\section*{Coalescence thickness: response to changed growth conditions}

\subsection*{Question}

A model AlN layer grows at 1400 $^\circ$C from separate islands. Reference state:
\begin{itemize}
\item island density $N_0=$ 2 × 10⁹ cm$^{-2}$ (assumed);
\item lateral-to-vertical rate ratio $s_0=$ 1 (assumed);
\item coalescence criterion: uncovered area fraction $u_0=$ 0.01.
\end{itemize}
Let $h$ be the island height at which the criterion is met. Predict the sign and size of the change in $h$ for each change, made separately from the reference state:
\begin{enumerate}
\item[(a)] stronger lateral growth, $s=$ 1.5, at fixed $N$;
\item[(b)] fewer islands, $N=$ 5 × 10⁸ cm$^{-2}$, at fixed $s$;
\item[(c)] a stricter criterion, $u=$ 0.0001;
\item[(d)] vertical and lateral rates both doubled, at fixed $N$;
\item[(e)] temperature raised to 1450 $^\circ$C, with $s\propto e^{-E_s/k_BT}$ and $N\propto e^{+E_N/k_BT}$, where $E_s=$ 0.6 eV and $E_N=$ 2 eV are assumed.
\end{enumerate}

\subsection*{Model and result}

Premises:
\begin{itemize}
\item Island centres are placed independently and uniformly on a large plane. All are present at $t=0$ with zero radius.
\item Islands are flat-topped discs of height $h=vt$ and radius $r=svt=sh$, with $v$ and $s$ constant during growth.
\item Where discs overlap, the free parts of their edges keep advancing at the same rate.
\end{itemize}

A point is uncovered if no centre lies within distance $r$ of it. For $NA$ centres on an area $A$, the probability of this is
\begin{equation}
\left(1-\frac{\pi r^2}{A}\right)^{NA}\;\longrightarrow\; e^{-\pi N r^2}\qquad (A\to\infty).
\end{equation}
This probability is the uncovered area fraction. With $r=sh$,
\begin{equation}
u=e^{-\pi N s^2h^2},\qquad
h=\frac{1}{s}\sqrt{\frac{\ln(1/u)}{\pi N}} .
\end{equation}
The reference state gives $h_0=$ 271 nm. Here $h$ is the height of the islands; the deposited volume per unit area is $(1-u)h$.

\subsection*{Reasoning first}

The criterion fixes the product $Nr^2$.

\begin{itemize}
\item[(a)] The required radius is unchanged. Faster edges reach it at a lower height: $h$ falls as $1/s$.
\item[(b)] Fewer discs must each grow larger: $h$ rises as $N^{-1/2}$. A quarter of the density requires twice the radius, hence twice the height.
\item[(c)] A smaller remaining gap fraction requires larger discs: $h$ rises as the square root of $\ln(1/u)$. Squaring $u_0$ doubles the logarithm, so $h$ grows by $\sqrt2$.
\item[(d)] Height and radius are reached in half the time, in the same proportion: $h$ does not change.
\item[(e)] Two effects compete. Larger $s$ lowers $h$; smaller $N$ raises it. Density enters as a square root, so $E_s$ must be compared with $E_N/2=$ 1 eV. Since $E_s$ is smaller, the loss of islands wins and $h$ rises, although lateral growth is stronger.
\end{itemize}

\subsection*{Calculation}

For any change from the reference state,
\begin{equation}
\frac{h}{h_0}=\frac{s_0}{s}\left(\frac{N_0}{N}\right)^{1/2}
\left(\frac{\ln(1/u)}{\ln(1/u_0)}\right)^{1/2}.
\end{equation}
For (e), with absolute temperatures $T_0$ and $T$ (Celsius values plus 273.15 K), this becomes
\begin{equation}
\frac{h}{h_0}=\exp\!\left[\frac{E_s-E_N/2}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],
\qquad
\frac{d\ln h}{dT}=\frac{E_N/2-E_s}{k_BT^2}.
\end{equation}
The rate ratio rises to $s=$ 1.13, while the density falls to 1.34 × 10⁹ cm$^{-2}$.

The height $h$ rises with temperature for $E_s=$ 0.6 eV, stays constant for $E_s=E_N/2=$ 1 eV and falls for $E_s=$ 1.40 eV. The curves show $h$ against growth temperature at fixed $E_N=$ 2 eV and $u=$ 0.01, all starting from the reference state with $N_0=$ 2 × 10⁹ cm$^{-2}$ and $s_0=$ 1 at 1400 $^\circ$C.

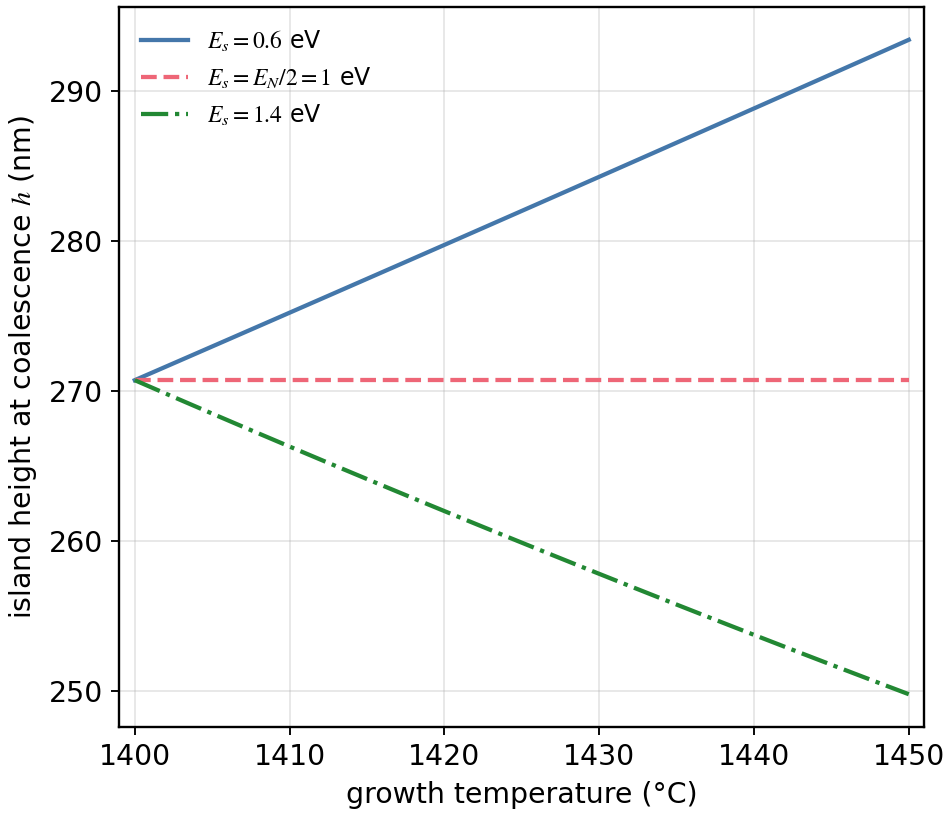

A second measure is the uncovered fraction $u_*$ left at the old height $h_0$. If the criterion stays at $u_0$, then $\pi Ns^2=\ln(1/u_0)/h^2$, and therefore
\begin{equation}
u_*=u_0^{\,(h_0/h)^2}.
\end{equation}
In (c) the growth itself is unchanged, so $u_*=u_0$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $h$ (nm) & $h/h_0$ & change in $h$ (\%) & $u_*$ (\%)\\
\hline
(a) larger $s$ & 180 & 0.667 & −33.3 & 0.00316\\
(b) smaller $N$ & 541 & 2 & 100 & 31.6\\
(c) smaller $u$ & 383 & 1.41 & 41.4 & 1\\
(d) doubled rates & 271 & 1 & 0 & 1\\
(e) higher $T$ & 293 & 1.08 & 8.38 & 1.98\\
\hline
\end{tabular}
\end{center}

\subsection*{Consequences}

\begin{itemize}
\item Raising $s$ by a factor $a$ offsets a fall of $N$ by a factor $a^2$. The increase in (a) would therefore compensate a density reduced by a factor 2.25.
\item Stronger lateral growth lowers the coalescence thickness if $s\sqrt N$ rises. In (e) $s$ rises but $s\sqrt N$ falls, which sets the sign of the response.
\item With $E_N$ kept, the response in (e) changes sign at $E_s=E_N/2$. At that value the coalescence thickness is independent of temperature within the model.
\end{itemize}